Dear colleague,

If you regroup the wafers from R phosphorus diffusion batches into C nitride coating batches, with one wafer at each crossing, the two recipe effects and their interaction come out with three variances that depend on R and C in different ways. I derive them below and follow each parameter to its limits, so that you can see what a further furnace run, coating run or wafer buys.

1. The three variances

Diffusion batch i holds C wafers and sends one to each coating batch j, which therefore holds R wafers. This is a strip-plot design. Each diffusion batch is a separate run at a low or a high temperature, coded a_i = −1 or +1. Each coating batch is a separate run giving a thin or a thick nitride, coded b_j = −1 or +1. R and C are even, and the levels are balanced: Σ a_i = Σ b_j = 0. I take the efficiency of the finished cell to be

  y_ij = μ + (A/2)a_i + (B/2)b_j + (D/2)a_i b_j + r_i + c_j + e_ij.  (1)

Here μ is the overall mean. The main effects A and B are high-minus-low differences, each averaged over the other factor. The interaction D is half the difference between the temperature effect under thick nitride and that under thin nitride.

The error r_i is shared by the wafers of one diffusion batch, c_j is shared by those of one coating batch, and e_ij belongs to the single wafer and its measurement. My premises are that these errors add as in (1), are mutually independent with zero mean, and have variances s_R², s_C² and s_e² that depend neither on the recipes nor on the batch sizes.

Each estimate is the difference between two means of RC/2 wafers. With sums over all wafers,

  Â = (2/(RC)) Σ a_i y_ij,
  B̂ = (2/(RC)) Σ b_j y_ij,
  D̂ = (2/(RC)) Σ a_i b_j y_ij.

Insert (1). In Â each c_j is multiplied by Σ a_i = 0 and drops out, while each r_i occurs C times with the same sign. In B̂ the roles are exchanged. In D̂ both kinds of batch error cancel. What remains is

  Â − A = (2/R) Σ_i a_i r_i + (2/(RC)) Σ_ij a_i e_ij,
  B̂ − B = (2/C) Σ_j b_j c_j + (2/(RC)) Σ_ij b_j e_ij,
  D̂ − D = (2/(RC)) Σ_ij a_i b_j e_ij.

The estimates are thus unbiased. Variances of independent terms add and every code squares to 1, so

  V_A = 4(s_R²/R + s_e²/(RC)),
  V_B = 4(s_C²/C + s_e²/(RC)),
  V_D = 4s_e²/(RC).  (2)

I write σ_A, σ_B and σ_D for their square roots, the standard errors.

2. Dimensions and regimes

The three s and the three σ carry the unit of y. A change of that unit multiplies them all by one factor, so each σ/s_e is a function of four pure numbers: R, C, s_R/s_e and s_C/s_e. Equation (2) reduces the list further. With V_D as the scale, each main effect depends on a single combination:

  V_A = V_D(1 + x_A),  x_A = C/C₀,  C₀ = s_e²/s_R²,
  V_B = V_D(1 + x_B),  x_B = R/R₀,  R₀ = s_e²/s_C².  (3)

Neither main effect can have a smaller variance than D̂. The regime of the diffusion effect is set by the number of coating batches, because C is the number of wafers over which each diffusion batch is averaged.

The binomial series for the square root gives the two limits:

  x_A ≪ 1:  σ_A = (2s_e/√(RC)) [1 + x_A/2 − x_A²/8 + …],
  x_A ≫ 1:  σ_A = (2s_R/√R) [1 + 1/(2x_A) − 1/(8x_A²) + …].  (4)

In the first, wafer noise dominates and the wafer count RC sets the precision. In the second, batch noise dominates and σ_A approaches the floor 2s_R/√R, which no increase of C lowers. The leading terms are equal at the crossover C = C₀, where σ_A is √2 times either. Since C is at least 2, the side x_A < 1 can be reached just when s_R < s_e/√2.

Logarithmic derivatives of (2) give the scaling exponents throughout:

  ∂ln σ_A/∂ln R = −1/2,
  ∂ln σ_A/∂ln C = −1/(2(1 + x_A)),
  ∂ln σ_A/∂ln s_R = x_A/(1 + x_A),
  ∂ln σ_A/∂ln s_e = 1/(1 + x_A).

The last two sum to 1, as the dimensions require. There is no crossover in R, and s_C does not enter at all. Above C₀, a small percentage reduction of the furnace scatter gains more than the same reduction of the wafer scatter. All these statements hold for σ_B when the two steps are exchanged.

If you enlarge a square design, R = C = n, then σ_D = 2s_e/n at every size. The main effects follow this 1/n law while n is well below C₀ or R₀, respectively, and change to 1/√n well above.

3. Numbers for a model cell line

I quote efficiency differences in percentage points, "points" for short. As assumed parameters of a model line, take s_R = 0.06, s_C = 0.03 and s_e = 0.12 points; all numerical results below belong to this model. The crossovers are C₀ = 4.0 and R₀ = 16, and (2) gives these standard errors in points:

  R = 4, C = 4:  σ_A = 0.0849,  σ_B = 0.0671,  σ_D = 0.0600
  R = 8, C = 8:  σ_A = 0.0520,  σ_B = 0.0367,  σ_D = 0.0300
  R = 8, C = 32:  σ_A = 0.0450,  σ_B = 0.0184,  σ_D = 0.0150
  R = 32, C = 8:  σ_A = 0.0260,  σ_B = 0.0260,  σ_D = 0.0150

I use R = 8, C = 8 as the reference design. It has x_A = 2.0 and x_B = 0.50, so its two main effects lie on opposite sides of their crossovers. Keeping the first correction in (4), the large-x form gives σ_A ≈ 0.0530 and the small-x form gives σ_B ≈ 0.0375 points, both within 3 percent of the full values.

The last two designs use equally many wafers. Quadrupling the diffusion runs halves σ_A, whereas quadrupling the coating runs lowers it by 13 percent, towards the floor of 0.0424 points.

The curve of $\sigma_A$ levels off at this floor as coating batches are added, while $\sigma_B$ and $\sigma_D$ keep falling as $1/\sqrt{C}$. I have plotted the three standard errors from (2) against $C$ for the model line, holding $R$ = 8 fixed. The curve of $\sigma_D$, which is also what wafer noise alone would give for $\sigma_A$, passes through the floor at the crossover $C_0$ = 4.0; beyond it, batch noise dominates $\sigma_A$.

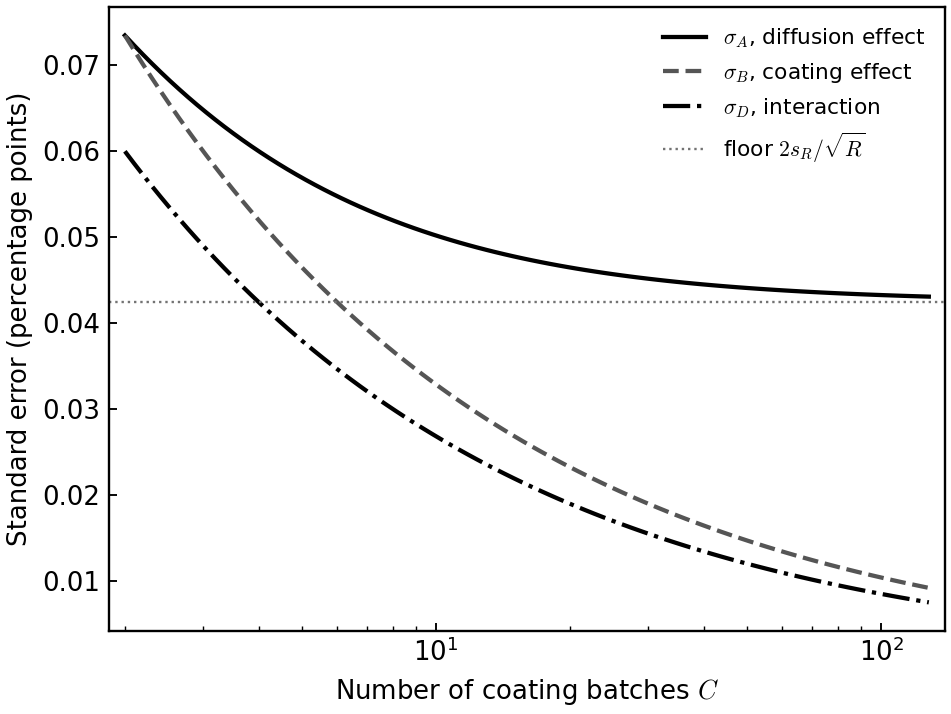

To reach a target standard error σ_T for the diffusion effect, you need R ≥ 4(s_R² + s_e²/C)/σ_T². For σ_T = 0.025 points and C = 8, the smallest even R is 36. However large you make C, it does not fall below 24.

4. More wafers at each crossing

Suppose you put m wafers at each crossing. Split the residual variance as s_e² = s_k² + s_w², where s_k² comes from an error shared by the wafers of one crossing and s_w² from errors independent between wafers. The crossing means obey (1) with s_e² replaced by s_k² + s_w²/m. Each variance in (2) then takes the form V = V_∞(1 + m₀/m), where V_∞ is its value with s_e² replaced by s_k², and the crossover m₀ is

  for A:  s_w²/(C s_R² + s_k²),
  for B:  s_w²/(R s_C² + s_k²),
  for D:  s_w²/s_k².

The expansions (4) apply with m/m₀ in place of x_A. For m ≪ m₀ the standard error falls as 1/√m, with relative correction m/(2m₀). For m ≫ m₀ it exceeds its floor √V_∞ by the fraction m₀/(2m), to leading order.

With an assumed s_k = 0.04 points and s_e unchanged, the reference design has m₀ = 0.42 for A, 1.5 for B and 8.0 for D. The diffusion effect is past its crossover with a single wafer. Unlimited wafers would lower σ_A from 0.0520 to 0.0436 points, but σ_D from 0.0300 to 0.0100 points. Filling the batches therefore helps the interaction much more than the temperature effect. From here on I return to m = 1.

5. Dividing a fixed number of runs

Let the total number of runs N = R + C be fixed, and treat R and C as continuous for the moment. V_D is least where RC is greatest, at R = C. For the main effects I take V_A + V_B as the quantity to minimise. The constraint gives 1/(RC) = (1/R + 1/C)/N, so

  V_A + V_B = 4(P²/R + Q²/C),
  P² = s_R² + 2s_e²/N,  Q² = s_C² + 2s_e²/N.

This is convex in R. Its derivative along the constraint vanishes when P²/R² = Q²/C². The minimum is therefore 4(P + Q)²/N, reached at

  R/C = P/Q = √[(1 + N/(2C₀))/(1 + N/(2R₀))].  (5)

There are two crossovers, N = 2C₀ and N = 2R₀. Expanding (5) on either side of both,

  N small:  R/C ≈ 1 + (N/4)(1/C₀ − 1/R₀),
  N large:  R/C ≈ (s_R/s_C)[1 + (C₀ − R₀)/N].

A small experiment should be nearly square, since the shared wafer term dominates. A large one should divide its runs in proportion to the batch standard deviations. The equal split gives V_A + V_B = 8(P² + Q²)/N, which exceeds the minimum by the fraction ((P − Q)/(P + Q))².

For the model the crossovers are at N = 8.0 and 32, and the reference total N = 16 lies between them, so I use (5) in full. It gives R/C = 1.41, or R = 9.37, and the equal split costs 2.9 percent in summed variance. The best even design has R = 10 and C = 6. Relative to the square, it lowers V_A + V_B by 2.2 percent and raises V_D by 6.7 percent.

6. When the variances come from the same wafers

Now add the premise that the errors are Gaussian. Arrange the data in a table with one row per diffusion batch and one column per coating batch. The covariance matrix acts on any such table as follows: it multiplies each entry by s_e², then adds s_R² times that entry's row sum and s_C² times its column sum. Apart from the constant table, it thus has three mutually orthogonal subspaces of eigenvectors:

  tables constant along each row, with zero total: λ_A = s_e² + C s_R²;
  tables constant down each column, with zero total: λ_B = s_e² + R s_C²;
  tables with all row and column sums zero: λ_D = s_e².

Their dimensions are R − 1, C − 1 and (R − 1)(C − 1). They contain the patterns a_i, b_j and a_i b_j, respectively, and each variance in (2) equals 4λ/(RC). Removing that one pattern from each subspace leaves

  ν_A = R − 2,  ν_B = C − 2,  ν_D = (R − 1)(C − 1) − 1

directions that carry noise and no signal. Let M be the squared length of the data's projection on one of these three sets, divided by its ν. Then νM/λ is chi-squared with ν degrees of freedom and independent of the effect estimate. By Student's theorem, the confidence interval of coverage p has half-width t√(4M/(RC)), where t is the two-sided Student quantile for that ν.

At the small end, R = 2 leaves ν_A = 0: the data supply no M_A, however many wafers you process. For R = 4 we have ν_A = 2, and the Student density is (2 + t²)^(−3/2). Integrating from −t to t gives p = t/√(2 + t²), so t = p√(2/(1 − p²)).

At the large end, write M/λ = 1 + δ, where δ has mean zero and variance 2/ν. With Φ and φ the standard normal distribution function and density, p is the average of 2Φ(t√(1 + δ)) − 1. The second derivative of this expression at δ = 0 is −φ(t)t(1 + t²)/2, so to order 1/ν

  p = 2Φ(t) − 1 − φ(t)t(1 + t²)/(2ν).

Define z by p = 2Φ(z) − 1 and expand about t = z:

  t ≈ z(1 + ν₀/ν),  ν₀ = (1 + z²)/4.  (6)

The cost of estimating the variance is thus small when ν ≫ ν₀. For p = 0.95, z = 1.96 and ν₀ = 1.21. At R = 4 the quantile is 4.30. At R = 8 it is 2.45, against 2.36 from (6). Doubling the diffusion runs from 4 to 8 at fixed C therefore shrinks tσ_A by a factor of 2.49, of which √2 comes from the variance and the rest from the quantile.

7. Why the three mean squares must stay separate

Suppose you fitted the four coefficients of (1) as if all wafers were independent. That pools the ν_A + ν_B + ν_D = RC − 4 noise directions into one mean square. Its expectation is the weighted mean of the three eigenvalues,

  λ_pool = s_e²[1 + (ν_A x_A + ν_B x_B)/(RC − 4)].

For each effect, the true variance divided by the expected reported variance is then λ/λ_pool. When x_A and x_B are both small, this ratio for A is 1 + x_A − (ν_A x_A + ν_B x_B)/(RC − 4) to first order, and pooling does little harm. When C grows at fixed R, λ_pool tends to the constant s_e² + s_C² + (1 − 2/R)s_R², while λ_A grows linearly in C. The reported variance then falls towards zero although the true one stays above its floor.

In the reference design the ratio is 2.4 for the diffusion effect, 1.2 for the coating effect and 0.80 for the interaction. Pooling would, on average, understate the variances of both main effects and overstate that of the interaction, so judge each of your three effects against its own mean square.